# Where the bonding front stops at an edge roll-off, and how it responds to a change

Two silicon wafers with polished oxide faces are joined by direct bonding. Near the rim the oxide surfaces fall away from each other, and closing this gap costs bending energy. The front travels outward until the next strip of interface costs more energy than it releases. This page derives the stopping point and then answers one question:

**If one parameter of the wafer pair is changed, which way does the stopping point move, and how far?**

Six changes are treated: bonding energy, roll-off depth, roll-off width, thickness of one wafer, shape of the roll-off and crystal direction. Each changed pair is bonded afresh, with the front starting from the inner side.

## 1. Model and conventions

The roll-off band is narrow compared with the wafer radius and is treated as one-dimensional. The coordinate $x$ runs outward from the start of the roll-off at $x=0$ to the free wafer edge at $x=L$. All energies are per unit length along the edge.

- **Natural gap.** With both wafers unbent and touching in the flat region $x<0$, the distance between their faces is $g(x)=H(x/L)^n$, with $n>2$. The depth $H$ is the sum of the roll-offs of both faces.
- **Plates.** The wafers are thin elastic plates with bending stiffnesses $D_1$ and $D_2$. The stiffness of the oxide films is left out. The contact transmits no tangential traction, so the plates carry no membrane force.
- **Bonding energy.** $W$ is the energy released per unit area of interface closed. It counts the interface once, not each face separately.
- **Motion.** No external load acts. Gravity, trapped gas and kinetic energy are left out. The front advances as long as the total energy falls.

## 2. The stopping condition

Let the front be at $x=a$. The two plates deflect toward each other by $w_1$ and $w_2$. In the closed part, $w_1+w_2=g$, so their curvatures satisfy

$$w_1''+w_2''=g''.$$

The bending energy per area is $\tfrac12D_1w_1''^2+\tfrac12D_2w_2''^2$. Under the constraint it is smallest when $D_1w_1''=D_2w_2''$, which gives

$$w_1''=\frac{D_2}{D_1+D_2}\,g'',\qquad \text{energy per area}=\tfrac12D_s\,g''^2,\qquad D_s=\frac{D_1D_2}{D_1+D_2}.$$

In the open part the plates are free of load and have a free edge. Their lowest bending energy is zero, reached when they continue as straight tangents from the front. The remaining gap is then

$$g(x)-g(a)-g'(a)(x-a),$$

which is positive for $x>a$ because $g$ is convex. The plates therefore do not touch again ahead of the front, and the straight shape is allowed.

The total energy is

$$U(a)=\int_0^a\tfrac12D_s\,g''(x)^2\,dx-Wa .$$

Its derivative is the cost of the next strip minus its gain:

$$\frac{dU}{da}=\tfrac12D_s\,g''(a)^2-W .$$

For $n>2$ the curvature

$$g''(x)=\frac{n(n-1)H}{L^2}\left(\frac{x}{L}\right)^{n-2}$$

starts at zero and grows outward. The derivative is therefore negative at first and changes sign at most once. The front stops where $g''=\sqrt{2W/D_s}$, that is, at

$$\boxed{x_a=L\left[\frac{L^2\sqrt{2W/D_s}}{n(n-1)H}\right]^{1/(n-2)}}$$

if this value is smaller than $L$. Otherwise the front reaches the wafer edge. When it stops inside the band, an open rim of width $r=L-x_a$ remains.

## 3. The reference pair

The band is 6 mm wide, and each wafer is 0.775 mm thick. The model uses an assumed depth $H$ of 1500 nm, an assumed exponent $n$ of 4 and an assumed bonding energy $W$ of 0.1 J/m².

The wafers have (001) faces and aligned crystal axes, and the outward direction is [100]. The plate does not bend along the edge, and its faces are free of normal stress. The strain through the thickness is then $-C_{12}/C_{11}$ times the bending strain, and the plate modulus and stiffness are

$$B_{100}=C_{11}-\frac{C_{12}^2}{C_{11}},\qquad D=\frac{B\,h^3}{12}.$$

With the compiled values $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018), $B_{100}$ is 141 GPa and $D$ is 5.47 N m for each wafer. For equal wafers $D_s=D/2$, which is 2.73 N m.

The limiting curvature $\sqrt{2W/D_s}$ is 0.270 m⁻¹. The front stops at $x_a$ = 4.41 mm and leaves an open rim of 1.59 mm. These positions belong to the model with its assumed roll-off and bonding energy.

## 4. A tool for predicting the response

Define the ratio of cost to gain,

$$\rho(x)=\frac{D_s\,g''(x)^2}{2W}.$$

In the reference pair, $\rho=1$ at the stopping point. Now change one parameter and evaluate the new $\rho$ **at the same point of the wafer**:

- If $\rho>1$, closing this point now costs too much. The front stops farther inside.
- If $\rho<1$, this point can be passed. The front moves farther out.

The size follows as well. Let $x'$ be the coordinate of the old stopping point in the changed band. Since $g''\propto x^{n-2}$, the new ratio varies as $x^{2(n-2)}$. Setting it to one gives

$$x_{\text{new}}=x'\,\rho(x')^{-1/[2(n-2)]},$$

with $n$ taken from the changed profile. Except when the band width changes, $x'$ is the old $x_a$. A result beyond $L$ means that the front reaches the edge.

For $n=4$ the exponent is $-1/4$, so a factor of 16 in $\rho$ is needed to move the front by a factor of 2.

## 5. Six changes

### Change A: higher bonding energy

$W$ is raised to an assumed 0.2 J/m², twice the reference value.

**Reasoning.** The bending cost at each point is unchanged, while the gain doubles. Hence $\rho=1/2$ at the old stopping point, and the front moves outward. It does not move twice as far, because the cost rises as $x^4$ for $n=4$. The expected factor is $2^{1/4}$.

**Calculation.** The factor is 1.19, and the new stopping point is 5.25 mm. The open rim shrinks from 1.59 mm to 0.752 mm.

### Change B: deeper roll-off

$H$ is raised to an assumed 2000 nm, with the same width and exponent.

**Reasoning.** The curvature is proportional to $H$ everywhere, and the cost is proportional to $H^2$. The front stops farther inside. For $n=4$ its position varies as $H^{-1/2}$.

**Calculation.** At the old point $\rho$ is 1.78. The front stops at 3.82 mm, with an open rim of 2.18 mm.

The same reasoning shows how to compensate for the deeper roll-off. At fixed $D_s$, $L$ and $n$, the stopping point stays in place if $H^2/W$ stays constant. The deeper roll-off therefore needs a bonding energy of 0.178 J/m² to restore the reference position.

### Change C: narrower roll-off

The band is shortened to 5 mm. The wafer edge stays in place, and the depth $H$ at the edge is unchanged.

**Reasoning.** Here the coordinate $x$ alone can mislead, because its origin moves with the start of the roll-off. Compare points at the same distance $r$ from the wafer edge:

$$g''=\frac{n(n-1)H}{L^2}\left(1-\frac rL\right)^{n-2}.$$

Two effects compete. A smaller $L$ raises the first factor, since the same depth is reached over a shorter length. It lowers the second, since the point now lies relatively closer to the start of the roll-off. Differentiating the open rim $r=L-x_a$ decides between them:

$$\frac{dr}{dL}=1-\frac{n}{n-2}\,\frac{x_a}{L}.$$

For $n=4$ this is negative when $x_a/L>1/2$. The reference value of $x_a/L$ is 0.735, and at the shorter width it is 0.613. For $n=4$ this ratio is proportional to $L$, so it stays above one half throughout the change. The narrower roll-off therefore leaves a **wider** open rim.

**Calculation.** The old stopping point has the new coordinate $x'$ = 3.41 mm, where $\rho$ is 1.54. The front stops at 3.06 mm from the new start of the band. The open rim grows from 1.59 mm to 1.94 mm.

### Change D: one wafer thinned before bonding

One wafer is thinned to 0.6 mm, while its partner keeps the reference thickness. The natural gap is unchanged.

**Reasoning.** The compliances of the two plates add:

$$\frac1{D_s}=\frac1{D_1}+\frac1{D_2}.$$

Thinning one wafer raises its compliance, so the pair closes the same gap at lower cost. The thinner wafer takes the larger share of the curvature, and the front moves outward. With $q=(h'/h)^3$, where $h'$ is the reduced thickness, the cost ratio is

$$\rho=\frac{2q}{1+q}.$$

**Calculation.** $\rho$ is 0.634, and the front stops at 4.95 mm. The open rim is 1.05 mm wide.

**Further thinning.** The front reaches the edge once the cost at $x=L$ no longer exceeds the gain. This happens at the reduced stiffness

$$D_c=\frac{2WL^4}{[n(n-1)H]^2},$$

and therefore at the thickness

$$h_c=h\left(\frac{D_c}{D-D_c}\right)^{1/3}.$$

The value of $h_c$ is 0.430 mm. A wafer thinned to 0.4 mm lies below this limit. The stopping formula then gives 6.29 mm, which is outside the band, so the pair closes up to the edge.

**The opposite change.** Thickening one wafer has a bounded effect. Even a rigid partner removes no more than its own compliance, and $D_s$ rises from $D/2$ to $D$. The front then stops at 3.71 mm. Every partner of finite thickness above the reference value gives a position between this one and the reference position.

### Change E: a roll-off concentrated toward the edge

The exponent is raised to an assumed 6, with the same $H$ and $L$.

**Reasoning.** The new gap $H(x/L)^6$ is smaller than $H(x/L)^4$ at every point inside the band. It is tempting to conclude that the front travels farther. The stopping condition, however, contains the curvature and not the gap. At the old stopping point the ratio of new to old curvature is

$$\frac{30\,(x_a/L)^4}{12\,(x_a/L)^2}=\frac52\left(\frac{x_a}{L}\right)^2 .$$

It exceeds one when $x_a/L>\sqrt{2/5}$, which is 0.632. The reference value 0.735 lies above this limit, so the front stops farther inside although the gap there has become smaller.

The roll-off with $n=6$ has a lower curvature $g''$ than the one with $n=4$ near the start of the band, but a higher one beyond $x$ = 3.79 mm. Both curves are drawn for $H$ = 1500 nm and $L$ = 6 mm, and the horizontal line is the limiting curvature of the reference pair. The curves cross each other below this line, so the one for $n=6$ reaches it first.

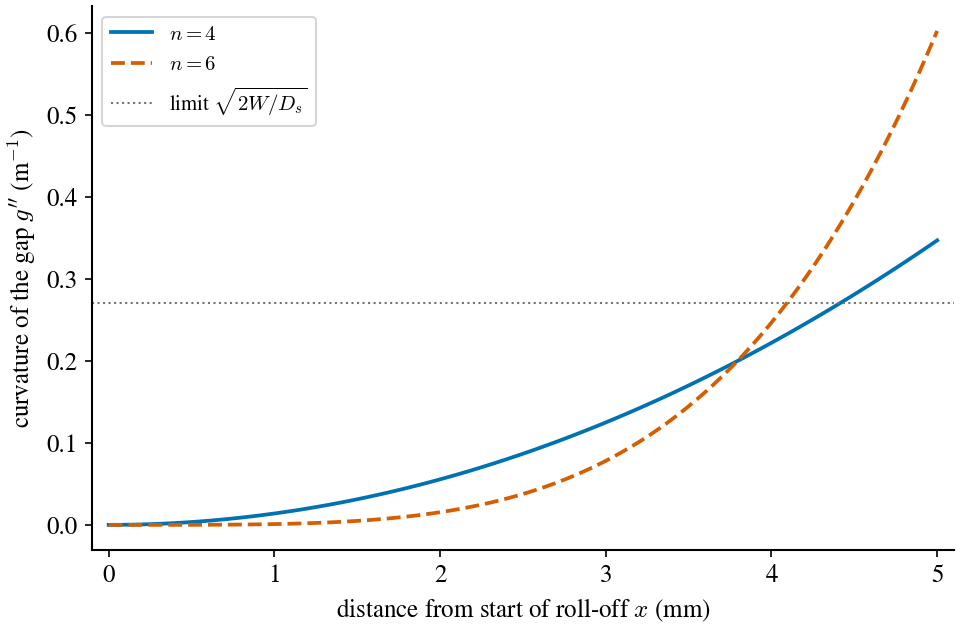

**Calculation.** The squared curvature ratio gives $\rho$ = 1.83. The exponent of the response is now $-1/8$, because $n=6$. The front stops at 4.09 mm, and the open rim is 1.91 mm wide.

### Change F: another direction on the same wafer pair

The outward direction is changed from [100] to [110]. The roll-off and the bonding energy are the same, and this part of the edge is treated as its own one-dimensional band.

**Reasoning.** The direction enters through the plate modulus. For bending along [110],

$$B_{110}=\frac{C_{11}+C_{12}+2C_{44}}2-\frac{C_{12}^2}{C_{11}} .$$

The difference from $B_{100}$ is $C_{44}-(C_{11}-C_{12})/2$. With the compiled value $C_{44}$ = 79.51 GPa (Oses 2018), this difference is positive. Both plates are stiffer along [110], and the front stops farther inside. The position varies as $B^{-1/4}$ for $n=4$, which weakens the effect of the stiffness.

**Calculation.** $B_{110}$ is 170 GPa, so $\rho$ is 1.20. The front stops at 4.21 mm, which is 0.200 mm farther inside than along [100].

## 6. Results side by side

The ratio $\rho$ is evaluated at the old stopping point on the wafer. The last column shows the direction relative to the wafer edge.

| Change | $\rho$ | New $x_a$ (mm) | Open rim (mm) | Front moves |
|---|---:|---:|---:|---|
| Reference | 1 | 4.41 | 1.59 | – |
| A: higher $W$ | 0.500 | 5.25 | 0.752 | outward |
| B: larger $H$ | 1.78 | 3.82 | 2.18 | inward |
| C: smaller $L$ | 1.54 | 3.06 | 1.94 | inward |
| D: one thinner wafer | 0.634 | 4.95 | 1.05 | outward |
| E: larger $n$ | 1.83 | 4.09 | 1.91 | inward |
| F: [110] direction | 1.20 | 4.21 | 1.79 | inward |

For small changes at fixed $n$, the logarithm of the stopping formula gives the combined response:

$$\frac{dx_a}{x_a}=\frac1{n-2}\left[\frac12\frac{dW}{W}-\frac12\frac{dD_s}{D_s}-\frac{dH}{H}+n\frac{dL}{L}\right].$$

The signs repeat the reasoning above: more bonding energy helps, while stiffness and depth hinder. The last term gives the shift in $x_a$ measured from the start of the roll-off. To obtain the change in the open rim, subtract $dx_a$ from $dL$.